\section*{Pulse on-time before the interior of a via runs out of copper}

During a plating pulse the sidewall of a deep via consumes copper ions that diffusion from the mouth cannot replace in time. Far from both mouth and floor, the pulse must end when the ions stored in the local cross-section no longer reach the wall at the required rate. This page derives that time, including the delay of radial diffusion, and bounds the influence of the two ends.

\subsection*{Premises and conventions}

The via is a cylinder of radius $R$ and depth $L$. The coordinate $r$ is measured from the axis and $z$ from the mouth, so the floor is at $z=L$. The current density $i$ is positive for deposition.

\begin{enumerate}
\item Copper deposits by $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, so $n=2$, and this reaction takes the whole current. The current density $i$ then corresponds to the molar flux $q=i/(nF)$ into the wall, with $F$ the Faraday constant.
\item The liquid in the via is at rest, and supporting electrolyte carries the ionic current. Copper ions therefore move by diffusion, with constant diffusivity $D$.
\item The radius stays fixed during the pulse.
\item At $t=0$ the concentration is $c_0$ throughout the via. The stirred bath holds $c=c_0$ at the mouth.
\item At each point of the sidewall the flux is $q$ while copper is present there. Where the surface concentration has fallen to zero it stays zero, and the flux lies between $0$ and $q$. The flux into the floor also lies between $0$ and $q$.
\end{enumerate}

\subsection*{Step 1: copper balance of a cross-section}

Consider first a cylinder without ends, with flux $q$ over its whole wall. Nothing depends on $z$. A slice of thickness $dz$ has volume $\pi R^2\,dz$ and wall area $2\pi R\,dz$, so its mean concentration $\bar c$ obeys
\begin{equation}
\pi R^2\,\frac{d\bar c}{dt}=-2\pi R\,q .
\end{equation}
Integration from $\bar c(0)=c_0$ gives
\begin{equation}
\bar c(t)=c_0-\frac{2qt}{R}=c_0-\frac{2it}{nFR}.
\end{equation}
This is the mean over the cross-section. The wall must lie below the mean, because a concentration gradient has to drive the flux towards it. The pulse limit is set by the wall, so the radial profile is needed.

\subsection*{Step 2: radial profile}

Let $u(r,t)=c_0-c$ be the depletion in the cylinder without ends. It satisfies
\begin{equation}
\frac{\partial u}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\!\left(r\frac{\partial u}{\partial r}\right),\qquad
D\left.\frac{\partial u}{\partial r}\right|_{R}=q,\qquad u(r,0)=0 .
\end{equation}
Split off a part that grows uniformly in time:
\begin{equation}
u=\frac{2qt}{R}+\frac{q}{D}\left(\frac{r^2}{2R}-\frac R4\right)+s(r,t).
\end{equation}
The first two terms satisfy the diffusion equation, since both sides equal $2q/R$. Their slope at the wall is $q/D$, as required. The mean of $r^2$ over the disc is $R^2/2$, so the bracket has zero mean.

The remainder $s$ thus obeys the diffusion equation with zero wall flux and zero mean. It starts from minus the bracketed term. The functions $J_0(\lambda_k r/R)$, with $\lambda_k$ the positive zeros of the Bessel function $J_1$, form together with the constant a complete orthogonal set for zero wall flux, with weight $r$. The constant drops out because the mean is zero. With $x=r/R$, the projection needs
\begin{equation}
\int_0^1 x\left(\frac{x^2}{2}-\frac14\right)J_0(\lambda_k x)\,dx
=\frac12\left[\frac{J_1(\lambda_k)}{\lambda_k}-\frac{2J_2(\lambda_k)}{\lambda_k^2}\right]
=\frac{J_0(\lambda_k)}{\lambda_k^2},
\end{equation}
where $J_1(\lambda_k)=0$ and hence $J_2(\lambda_k)=-J_0(\lambda_k)$. Division by the norm $\int_0^1xJ_0^2(\lambda_kx)\,dx=J_0^2(\lambda_k)/2$ gives
\begin{equation}
s(r,t)=-\frac{qR}{D}\sum_{k\ge1}\frac{2}{\lambda_k^2}\,
\frac{J_0(\lambda_k r/R)}{J_0(\lambda_k)}\,e^{-\lambda_k^2Dt/R^2}.
\end{equation}
At the wall every term of $s$ is negative. At $t=0$ the condition $u=0$ requires $s(R,0)=-qR/(4D)$. Each term decays at least as fast as the first, so
\begin{equation}
-\frac{qR}{4D}\,e^{-\lambda_1^2Dt/R^2}\le s(R,t)\le 0 .
\end{equation}
For $t\gg R^2/D$ this remainder vanishes exponentially, and the wall concentration becomes
\begin{equation}
c(R,t)=c_0-\frac{2it}{nFR}-\frac{iR}{4nFD}.
\end{equation}
The last term is the lag of the wall behind the mean.

\subsection*{Step 3: the pulse limit}

Setting the wall concentration to zero and solving for time gives
\begin{equation}
\boxed{\,t_{\mathrm{on}}=\frac{nFc_0R}{2i}-\frac{R^2}{8D}\,}
\end{equation}
The first term, $t_0=nFc_0R/(2i)$, is the time at which the mean concentration would reach zero. The wall gets there earlier by $R^2/(8D)$. When $t_0\gg R^2/D$, the leading result is
\begin{equation}
t_{\mathrm{on}}\simeq\frac{nFc_0R}{2i}.
\end{equation}
Since the neglected $s(R,t)$ is never positive, the depletion at the wall never exceeds the value used here. In the cylinder without ends the wall therefore still holds copper at every $t<t_{\mathrm{on}}$.

\subsection*{Step 4: influence of mouth and floor}

The real via has a mouth that supplies copper and a floor that may consume it. Both effects can be bounded with a comparison argument. Let $w$ satisfy the diffusion equation in the via, with $w\le0$ at $t=0$. At each boundary point let either $w\le0$ or the outward derivative $\partial_\nu w\le0$. With $w_+=\max(w,0)$,
\begin{equation}
\frac{d}{dt}\int\frac{w_+^2}{2}\,dV
=D\oint w_+\,\partial_\nu w\,dA-D\int|\nabla w_+|^2\,dV\le0 .
\end{equation}
The integral starts at zero and cannot grow, so $w\le0$ at all later times. Applied to a cross-section, the same argument gives
\begin{equation}
0\le u\le \frac{2qt}{R}+\frac{qr^2}{2RD}\le\frac{2qt}{R}+\frac{qR}{2D},
\end{equation}
because the middle expression has the same wall flux as $u$ and starts no lower.

\paragraph{Mouth.} Define $\zeta=z/(2\sqrt{Dt})$ and
\begin{equation}
G(z,t)=\frac{2qt}{R}\left[(1+2\zeta^2)\,\mathrm{erfc}\,\zeta-\frac{2\zeta}{\sqrt\pi}e^{-\zeta^2}\right]
+\frac{qR}{2D}\,\mathrm{erfc}\,\zeta .
\end{equation}
$G$ satisfies the diffusion equation in $z$, starts from zero for $z>0$, and equals $2qt/R+qR/(2D)$ at $z=0$. For $t\le t_{\mathrm{on}}$,
\begin{equation}
c(r,z,t)\le c_0-u(r,t)+G(z,t)+G(2L-z,t).
\end{equation}
To see this, let $w$ be the left side minus the right side and check each boundary:
\begin{itemize}
\item At the mouth the right side is at least $c_0$, so $w\le0$.
\item On the sidewall, where the flux is $q$, both sides have the same slope and $\partial_\nu w=0$. Where copper is exhausted, the left side is zero and the right side is not negative, so $w\le0$.
\item At the floor the right side has zero slope by symmetry, and the left side has slope zero or less, so $\partial_\nu w\le0$.
\end{itemize}

\paragraph{Floor.} With $y=L-z$ the distance from the floor, define
\begin{equation}
f(y,t)=q\left[2\sqrt{\frac{t}{\pi D}}\,e^{-y^2/(4Dt)}-\frac yD\,\mathrm{erfc}\frac{y}{2\sqrt{Dt}}\right].
\end{equation}
This is the depletion produced by a flux $q$ into a plane at $y=0$. It satisfies the diffusion equation, starts from zero, and has $-D\,\partial_yf=q$ at $y=0$. Then
\begin{equation}
c(r,z,t)\ge c_0-u(r,t)-f(L-z,t).
\end{equation}
Here $w$ is the right side minus the left side. At the mouth the right side is at most $c_0$. On sidewall and floor the right side carries the full flux $q$, while the true flux is at most $q$, so $\partial_\nu w\le0$.

At a fixed fraction of the depth, away from both ends, $z$ and $L-z$ are proportional to $L$. For $t\ll L^2/D$ the arguments of the exponentials and error functions grow without bound, so $G$ and $f$ vanish relative to $c_0$. The result of Step 3 thus holds in the interior for
\begin{equation}
\frac{R^2}{D}\ll t_{\mathrm{on}}\ll\frac{L^2}{D}.
\end{equation}

\subsection*{Consequences}

In the leading result $D$ cancels: the interior lives on its stored copper. To leading order, and within the range of Step 4, the charge per interior wall area that one pulse can deliver is $it_0=nFc_0R/2$, independent of the current density. Halving the radius halves $t_0$, and doubling the current density does the same.

\subsection*{Numerical illustration}

Take a via of radius 10 µm and depth 300 µm, plated at 10 mA/cm². The model bath has an assumed copper concentration $c_0$ of 500 mol/m³ and an assumed diffusivity $D$ of 500 µm²/s. The results belong to this model bath.

\begin{itemize}
\item Radial diffusion time $R^2/D$: 0.200 s.
\item Axial diffusion time $L^2/D$: 180 s.
\item Leading on-time $t_0$: 4.824 s.
\item Radial correction $R^2/(8D)$: 0.0250 s.
\item Pulse limit $t_{\mathrm{on}}$: 4.799 s.
\end{itemize}

The pulse limit is more than ten times the radial time and less than a tenth of the axial time, so the two scales are separated.

Between the two diffusion times the pulse limit falls almost inversely with the current density, and it separates visibly from the leading result only towards the radial time $R^2/D$. The figure shows $t_{\mathrm{on}}$ and $t_0$ of the cylinder without ends against $i$, with $R$ = 10 µm, $c_0$ = 500 mol/m³ and $D$ = 500 µm²/s held fixed. The horizontal lines mark $R^2/D$ and, for $L$ = 300 µm, $L^2/D$; the result for the interior of the via applies well inside them.

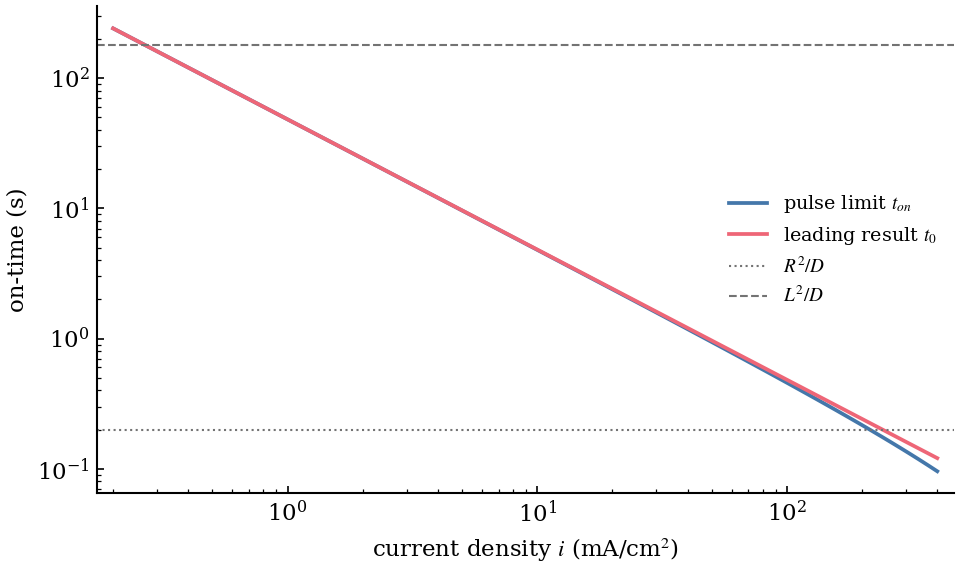

The bounds of Step 4 check the ends at mid-depth, $z=L/2$. At $t_{\mathrm{on}}$ the wall there holds at most 0.73 percent of $c_0$. In the other direction, $f$ grows with time, so floor consumption can advance exhaustion at mid-depth by at most
\begin{equation}
\delta=\frac{R}{2q}\,f\!\left(\frac L2,t_{\mathrm{on}}\right),
\end{equation}
which is 0.0075 s. For this model bath, the wall at mid-depth therefore permits a pulse of at least $t_{\mathrm{on}}-\delta$, which is 4.79 s.